\paragraph{What is expanded.}
Atomic units are used. Two electrons lie at distances $r_1,r_2$ from the origin, with angle $\theta$ between their position vectors and separation $u=|\mathbf r_1-\mathbf r_2|$. The Hamiltonian is
\begin{equation}
H=-\tfrac12(\nabla_1^2+\nabla_2^2)+v(r_1)+v(r_2)+\frac1u,
\qquad v(r)=-\frac Zr+\tfrac12\omega^2r^2,
\end{equation}
with $Z,\omega\ge0$. Let $\Psi(r_1,r_2,u)$ be the real, normalised spatial part of a bound singlet S state of energy $E$; it is symmetric in $r_1,r_2$. A square-integrable S function $\phi$ has the partial-wave expansion
\begin{equation}
\phi=\sum_{l=0}^\infty\phi_l(r_1,r_2)\,P_l(\cos\theta),
\qquad \lambda\equiv l+\tfrac12 .
\end{equation}
By the addition theorem for spherical harmonics, both electrons have angular momentum $l$ in the $l$th term. Keeping the terms $l\le L$ is therefore the orthogonal projection onto products of orbitals with angular momentum up to $L$ and a complete set of radial functions. Below, $\sim$ means that the ratio of the two sides tends to one.

\paragraph{How a partial wave is weighed.}
Integration over the orientation of the pair leaves the volume element $8\pi^2r_1^2r_2^2\,dr_1\,dr_2\,\sin\theta\,d\theta$. Since $\int_0^\pi P_lP_{l'}\sin\theta\,d\theta=\delta_{ll'}/\lambda$, the squared norm is $\|\phi\|^2=\sum_lw_l[\phi]$, with weights
\begin{equation}\label{eq:weight}
w_l[\phi]=\frac{8\pi^2}{\lambda}\iint\phi_l^2\;r_1^2r_2^2\,dr_1\,dr_2 .
\end{equation}
On S functions the squared angular momentum of either electron is $\Lambda=-(\sin\theta)^{-1}\partial_\theta\sin\theta\,\partial_\theta$, and $\Lambda P_l=l(l+1)P_l$. The kinetic energy $T[\phi]=\frac12(\|\nabla_1\phi\|^2+\|\nabla_2\phi\|^2)$ thus also splits into a sum over $l$, with terms
\begin{equation}\label{eq:kinetic}
T_l[\phi]=\frac{8\pi^2}{\lambda}\iint\frac12\sum_{i=1}^2
\left[(\partial_i\phi_l)^2+\frac{l(l+1)}{r_i^2}\phi_l^2\right]r_1^2r_2^2\,dr_1\,dr_2 ,
\end{equation}
where $\partial_i=\partial/\partial r_i$. Written without an argument, $w_l$ and $T_l$ refer to $\Psi$.

\paragraph{What is assumed about the wavefunction.}
We suppose that the term linear in $u$ can be split off,
\begin{equation}\label{eq:split}
\Psi=\chi+W,\qquad \chi=\tfrac12\,u\,F(r_1,r_2),
\end{equation}
with the following properties.
\begin{itemize}
\item[(a)] $F$ is symmetric and continuously differentiable, and $|F|$ and $|\partial_iF|$ are bounded by a constant times $e^{-a(r_1+r_2)}$ for some $a>0$.
\item[(b)] $W$ is continuously differentiable in the Cartesian coordinates near the points $\mathbf r_1=\mathbf r_2\ne0$. The function $(1+r_1+r_2)\Lambda^2W$ is square integrable and $T[\Lambda W]$ is finite, with derivatives taken in the sense of distributions.
\item[(c)] The on-top amplitude $\Psi(r,r,0)$ does not vanish identically.
\end{itemize}
Kato's cusp condition states that the average of $\Psi$ over the directions of $\mathbf r_1-\mathbf r_2$, at fixed centre of mass away from the origin, has slope $\frac12\Psi(r,r,0)$ at $u=0$. The first-order change of $W$ is linear in the vector $\mathbf r_1-\mathbf r_2$ and averages to zero, while $\chi$ has slope $\frac12F(r,r)$. Hence
\begin{equation}\label{eq:cusp}
F(r,r)=\Psi(r,r,0).
\end{equation}

\paragraph{Why higher powers of $u$ may stay in $W$.}
Even powers of $u$ are polynomials in $\cos\theta$ and reach finitely many $l$. For the odd powers, differentiation of $u^2=r_1^2+r_2^2-2r_1r_2\cos\theta$ gives
\begin{equation}
\Lambda u^n=\frac{n(n+2)}4u^n-\frac{n^2}2(r_1^2+r_2^2)u^{n-2}
+\frac{n(n-2)}4(r_1^2-r_2^2)^2u^{n-4}.
\end{equation}
Because $|r_1-r_2|\le u$, each application of $\Lambda$ lowers the order in $u$ by at most two. Thus $\Lambda u^3$ has a locally bounded gradient, and $\Lambda^2u^3=O(1/u)$ is locally square integrable with the measure $u^2du$. The cubic and higher terms therefore meet the local requirements of (b).

For $l\ge1$, self-adjointness of $\Lambda$ gives $W_l=(\Lambda^kW)_l/[l(l+1)]^k$ with $k=1,2$. The terms of a convergent series tend to zero, so (b) implies
\begin{equation}\label{eq:remainder}
w_l[W]=\frac{w_l[\Lambda^2W]}{[l(l+1)]^4}=o(\lambda^{-8}),
\qquad
T_l[W]=\frac{T_l[\Lambda W]}{[l(l+1)]^2}=o(\lambda^{-4}).
\end{equation}

\paragraph{The partial waves of $u$.}
Introduce the geometric mean $R$ of the radii and the logarithm $s$ of their ratio:
\begin{equation}
r_1=Re^{s/2},\qquad r_2=Re^{-s/2},\qquad t=|s|,\qquad
r_1^2r_2^2\,dr_1\,dr_2=R^5\,dR\,ds .
\end{equation}
Then $u=R\sqrt{2\cosh t-2\cos\theta}$. The smaller and larger radii are $r_<=Re^{-t/2}$ and $r_>=Re^{t/2}$, so for $t>0$ the Laplace expansion reads
\begin{equation}
\frac1u=\sum_l\frac{r_<^l}{r_>^{l+1}}P_l=\frac1R\sum_le^{-\lambda t}P_l .
\end{equation}
Write $u=R\sum_lg_\lambda(t)P_l$. From $\partial u/\partial t=R^2\sinh t/u$ we obtain, term by term,
\begin{equation}\label{eq:gprime}
g_\lambda'(t)=e^{-\lambda t}\sinh t .
\end{equation}
The triangle inequality $|u-r_>|\le r_<$ fixes the constant of integration: as $t\to\infty$, $g_\lambda\to0$ for $l\ge1$, and $g_{1/2}-e^{t/2}\to0$. For all $l$ the solution is
\begin{equation}\label{eq:g}
g_\lambda(t)=\frac12\left[\frac{e^{-(\lambda+1)t}}{\lambda+1}-\frac{e^{-(\lambda-1)t}}{\lambda-1}\right]
=-\frac{e^{-\lambda t}(\cosh t+\lambda\sinh t)}{\lambda^2-1}.
\end{equation}
Since $F$ does not depend on $\theta$, the partial waves of $\chi$ are $\chi_l=\frac12FRg_\lambda$.

\paragraph{Why the limit is taken at fixed $\lambda s$.}
At fixed $t>0$, $g_\lambda$ falls exponentially with $\lambda$, whereas $g_\lambda(0)=-1/(\lambda^2-1)$. To resolve the strip around $r_1=r_2$, put $x=\lambda s$. At fixed $x$, Eqs.~\eqref{eq:gprime} and \eqref{eq:g} give
\begin{equation}\label{eq:profile}
\lambda^2g_\lambda\to-(1+|x|)e^{-|x|},\qquad
\lambda g_\lambda'\to|x|e^{-|x|},
\end{equation}
and $F\to F(R,R)$. For $\lambda\ge2$, the inequalities $\cosh t\le e^t$ and $\sinh t\le te^t$ supply the bounds
\begin{equation}\label{eq:bounds}
\lambda^2|g_\lambda|\le\tfrac43(1+|x|)e^{-|x|+t},\qquad
\lambda|g_\lambda'|\le|x|e^{-|x|+t},\qquad t\le\tfrac12|x| .
\end{equation}
Also $r_1+r_2\ge2R$, so by (a) $F$ and its derivatives are bounded by a constant times $e^{-2aR}$.

\paragraph{Where the sixth power and the factor five come from.}
Inserting $\chi_l$ in Eq.~\eqref{eq:weight} and using $ds=dx/\lambda$ gives
\begin{equation}\label{eq:scaled}
\lambda^6w_l[\chi]=2\pi^2\int_0^\infty R^7\,dR\int_{-\infty}^\infty F^2\,(\lambda^2g_\lambda)^2\,dx .
\end{equation}
Four powers of $\lambda$ come from the squared amplitude, one from the width of the strip and one from the norm of $P_l$. By Eq.~\eqref{eq:bounds} the integrand has an integrable bound independent of $\lambda$, and dominated convergence allows the limit to be taken inside. The $x$ integral becomes
\begin{equation}
2\int_0^\infty(1+x)^2e^{-2x}\,dx=2\left(\tfrac12+\tfrac12+\tfrac14\right)=\tfrac52 .
\end{equation}
The triangle inequality gives $|w_l^{1/2}-w_l[\chi]^{1/2}|\le w_l[W]^{1/2}$, which is $o(\lambda^{-4})$ by Eq.~\eqref{eq:remainder}. Neither $W$ nor its cross term with $\chi$ therefore changes the limit. With Eq.~\eqref{eq:cusp},
\begin{equation}\label{eq:result}
w_l\sim\frac{A}{\lambda^6},\qquad A=5\pi^2I_7,\qquad
I_n\equiv\int_0^\infty|\Psi(r,r,0)|^2\,r^n\,dr .
\end{equation}
Premise (c) makes $A$ positive.

\paragraph{Why the kinetic energy loses two powers.}
In the new variables, $r_1\partial_1=\frac12R\partial_R+\partial_s$ and $r_2\partial_2=\frac12R\partial_R-\partial_s$. Hence
\begin{equation}\label{eq:derivative}
\partial_{1,2}\,\chi_l=\tfrac12Fe^{\mp s/2}\left(\tfrac12g_\lambda\pm\operatorname{sgn}(s)\,g_\lambda'\right)
+\tfrac12Rg_\lambda\,\partial_{1,2}F .
\end{equation}
By Eq.~\eqref{eq:profile}, the term in $g_\lambda'$ is of order $\lambda^{-1}$ and the others are of order $\lambda^{-2}$, so that
\begin{equation}
\lambda\,\partial_{1,2}\,\chi_l\to\pm\tfrac12F(R,R)\,xe^{-|x|},\qquad
\frac{\lambda^2\chi_l}{r_i}\to-\tfrac12F(R,R)(1+|x|)e^{-|x|}.
\end{equation}
Since $l(l+1)=\lambda^2-\frac14$, the radial and centrifugal terms of Eq.~\eqref{eq:kinetic} are of the same order. The factors $e^{\mp s/2}$ weaken the exponential in Eq.~\eqref{eq:bounds} to $e^{-|x|/4}$ at worst, so dominated convergence still applies:
\begin{equation}
\lambda^4T_l[\chi]\to2\pi^2I_5\int_{-\infty}^\infty\left[x^2+(1+|x|)^2\right]e^{-2|x|}\,dx
=2\pi^2I_5\left(\tfrac12+\tfrac52\right).
\end{equation}
The triangle inequality for $T_l^{1/2}$ and Eq.~\eqref{eq:remainder} again remove $W$, leaving
\begin{equation}\label{eq:Tresult}
T_l\sim\frac{B}{\lambda^4},\qquad B=6\pi^2I_5 .
\end{equation}

\paragraph{What the hydrogenic coefficient means.}
For $\omega=0$, approximate the on-top amplitude by that of the hydrogenic $1s^2$ product, $Z^3e^{-2Zr}/\pi$. Then $I_n=Z^6n!/[\pi^2(4Z)^{n+1}]$, and
\begin{equation}
A=\frac{1575}{4096\,Z^2},\qquad B=\frac{45}{256}.
\end{equation}
The product itself is independent of $\theta$ and has no weight at $l\ge1$. Its role is to supply the amplitude that multiplies $u/2$ in Eq.~\eqref{eq:split}.

\paragraph{From single waves to the truncation error.}
Let $\Psi^{(L)}$ contain the waves $l\le L$, and put $\delta_L=\Psi-\Psi^{(L)}$. For $p>1$ the function $\lambda^{-p}$ is decreasing and convex, and $\lambda$ is the midpoint of $[l,l+1]$. Comparison with integrals therefore gives
\begin{equation}
\frac{(L+\frac32)^{1-p}}{p-1}\le\sum_{l>L}\lambda^{-p}\le\frac{(L+1)^{1-p}}{p-1},
\end{equation}
and the ratio of the two bounds tends to one. Summing Eqs.~\eqref{eq:result} and \eqref{eq:Tresult} with $p=6$ and $p=4$ yields
\begin{equation}\label{eq:tails}
\|\delta_L\|\sim\pi\sqrt{I_7}\;(L+1)^{-5/2},\qquad
T[\delta_L]\sim2\pi^2I_5\,(L+1)^{-3}.
\end{equation}

\paragraph{Why the potential drops out of the energy norm.}
Define $\|\phi\|_E^2=\langle\phi|H-E+\kappa|\phi\rangle$, with a fixed $\kappa$ large enough to make the operator positive definite. For $\rho=r_1$, $r_2$ or $u$, Hardy's inequality gives $\|\phi/\rho\|\le2(2T[\phi])^{1/2}$. With the Cauchy--Schwarz inequality, each Coulomb term then obeys
\begin{equation}
\langle\delta_L|\rho^{-1}|\delta_L\rangle\le2\sqrt2\,\|\delta_L\|\,T[\delta_L]^{1/2}=O\big((L+1)^{-4}\big).
\end{equation}
The factor $1+r_1+r_2$ commutes with $\Lambda$ and with the truncation. By (a) and (b), the argument leading to Eq.~\eqref{eq:result} applies to $(1+r_1+r_2)\Psi$ as well, so the harmonic term is $O((L+1)^{-5})$. The constant $\kappa-E$ contributes at most at that order. The kinetic energy thus fixes the leading term:
\begin{equation}\label{eq:energynorm}
\|\delta_L\|_E\sim T[\delta_L]^{1/2}\sim\pi\sqrt{2I_5}\;(L+1)^{-3/2}.
\end{equation}
Because $(H-E)\Psi=0$, the expectation values of $H-E$ in $\Psi^{(L)}$ and in $\delta_L$ are equal. The energy error of the truncated function is consequently
\begin{equation}
\frac{\langle\Psi^{(L)}|H|\Psi^{(L)}\rangle}{\|\Psi^{(L)}\|^2}-E
=\frac{\langle\delta_L|H-E|\delta_L\rangle}{1-\|\delta_L\|^2}
\sim\frac{2\pi^2I_5}{(L+1)^3}.
\end{equation}
These laws hold as $L\to\infty$ for singlet S eigenstates satisfying (a)--(c).

\paragraph{Illustration: the Hooke atom at $\omega=1/2$.}
Set $Z=0$ and $\mathbf X=(\mathbf r_1+\mathbf r_2)/2$. The Hamiltonian separates into $-\frac14\nabla_X^2+\frac14X^2$ and $-\nabla_u^2+u^2/16+1/u$. Substitution shows that $e^{-X^2/2}$ and $(1+u/2)e^{-u^2/8}$ are eigenfunctions of these operators, with eigenvalues $3/4$ and $5/4$. Their nodeless product is the ground state, with $E=2$:
\begin{equation}
\Psi=C\left(1+\tfrac12u\right)G,\qquad
G=e^{-(r_1^2+r_2^2)/4}=e^{-R^2\cosh t/2}.
\end{equation}
In terms of the moments $M_n=\int_0^\infty u^ne^{-u^2/4}du=2^n\Gamma(\frac{n+1}2)$, normalisation requires
\begin{equation}
C^{-2}=4\pi^{5/2}\left(M_2+M_3+\tfrac14M_4\right)=4\pi^{5/2}(8+5\sqrt\pi).
\end{equation}
Here $F=W=CG$ and $\Lambda W=0$, so (a)--(c) hold, and $\Psi_l=\chi_l$ for $l\ge1$. The on-top amplitude $Ce^{-r^2/2}$ gives $I_7=3C^2$ and $I_5=C^2$. The coefficients are $A=15\pi^2C^2$, equal to 0.1255, and $B=6\pi^2C^2$, equal to 0.05019.

For finite $l$, write $g=g_\lambda$. By Eq.~\eqref{eq:derivative}, the half-sum in Eq.~\eqref{eq:kinetic} for $\chi$ equals
\begin{equation}
\tfrac14C^2G^2\left[(g'^2+\lambda^2g^2)\cosh t-gg'\sinh t-\tfrac12R^2g^2+\tfrac14R^4g^2\cosh t\right].
\end{equation}
The radial integrals $\int_0^\infty R^{2k+1}G^2dR=k!/(2\cosh^{k+1}t)$ then give $w_l[\chi]=12\pi^2C^2J_l$ and $T_l[\chi]=4\pi^2C^2K_l$, where
\begin{equation}
J_l=\frac1\lambda\int_0^\infty\frac{g^2}{\cosh^4t}\,dt,\qquad
K_l=\frac1\lambda\int_0^\infty\left[\frac{g'^2+\lambda^2g^2}{\cosh^2t}
-\frac{gg'\sinh t}{\cosh^3t}+\frac{3g^2}{2\cosh^4t}\right]dt .
\end{equation}
Integration in the variables $X$ and $u$ supplies the totals
\begin{equation}
\|uG\|^2=4\pi^{5/2}M_4=48\pi^3,\qquad
T[uG]=\tfrac38\|uG\|^2+4\pi^{5/2}\left(M_2-\tfrac12M_4+\tfrac1{16}M_6\right)=32\pi^3 .
\end{equation}
Since $\chi=\frac12CuG$, it follows that $\sum_lJ_l=\pi$ and $\sum_lK_l=2\pi$, and the truncation errors reduce to finite sums:
\begin{equation}
\|\delta_L\|^2=12\pi^2C^2\Big(\pi-\sum_{l=0}^LJ_l\Big),\qquad
T[\delta_L]=4\pi^2C^2\Big(2\pi-\sum_{l=0}^LK_l\Big).
\end{equation}
Quadrature gives the following values; the last row contains the limits from Eqs.~\eqref{eq:result}, \eqref{eq:Tresult} and \eqref{eq:tails}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$l=L$ & $\lambda^6w_l$ & $\lambda^4T_l$ & $\|\delta_L\|$ & $(L+1)^{5/2}\|\delta_L\|$ & $(L+1)^{3/2}T[\delta_L]^{1/2}$\\
\hline
1 & 0.2706 & 0.1908 & 0.02618 & 0.1481 & 0.1453\\
2 & 0.1443 & 0.0762 & 0.00972 & 0.1516 & 0.1364\\
4 & 0.1279 & 0.0569 & 0.00278 & 0.1552 & 0.1319\\
8 & 0.1257 & 0.0520 & 0.00065 & 0.1573 & 0.1301\\
$\infty$ & 0.1255 & 0.0502 & 0 & 0.1584 & 0.1293\\
\hline
\end{tabular}
\end{center}

At $l=L=8$ the scaled weight $\lambda^6w_l$ and the scaled errors in the last two columns each lie within one percent of their limits.

The truncation errors come close to their limiting power laws already at small $L$, and $T[\delta_L]^{1/2}$ falls more slowly than $\|\delta_L\|$ by one power of $L+1$. The figure shows both on logarithmic axes for the Hooke atom at $\omega=1/2$, with points from quadrature for $L=0$ to $8$ and straight lines of slopes $-3/2$ and $-5/2$ from Eq.~\eqref{eq:tails}. At $L=1$, $T[\delta_L]^{1/2}$ lies 12 percent above its line and $\|\delta_L\|$ lies 6.5 percent below its own.

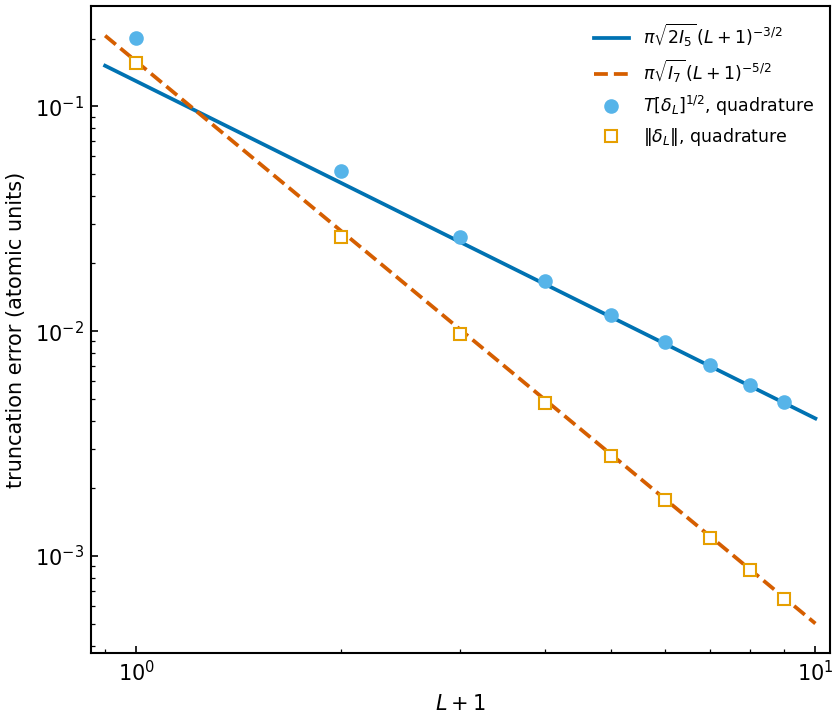

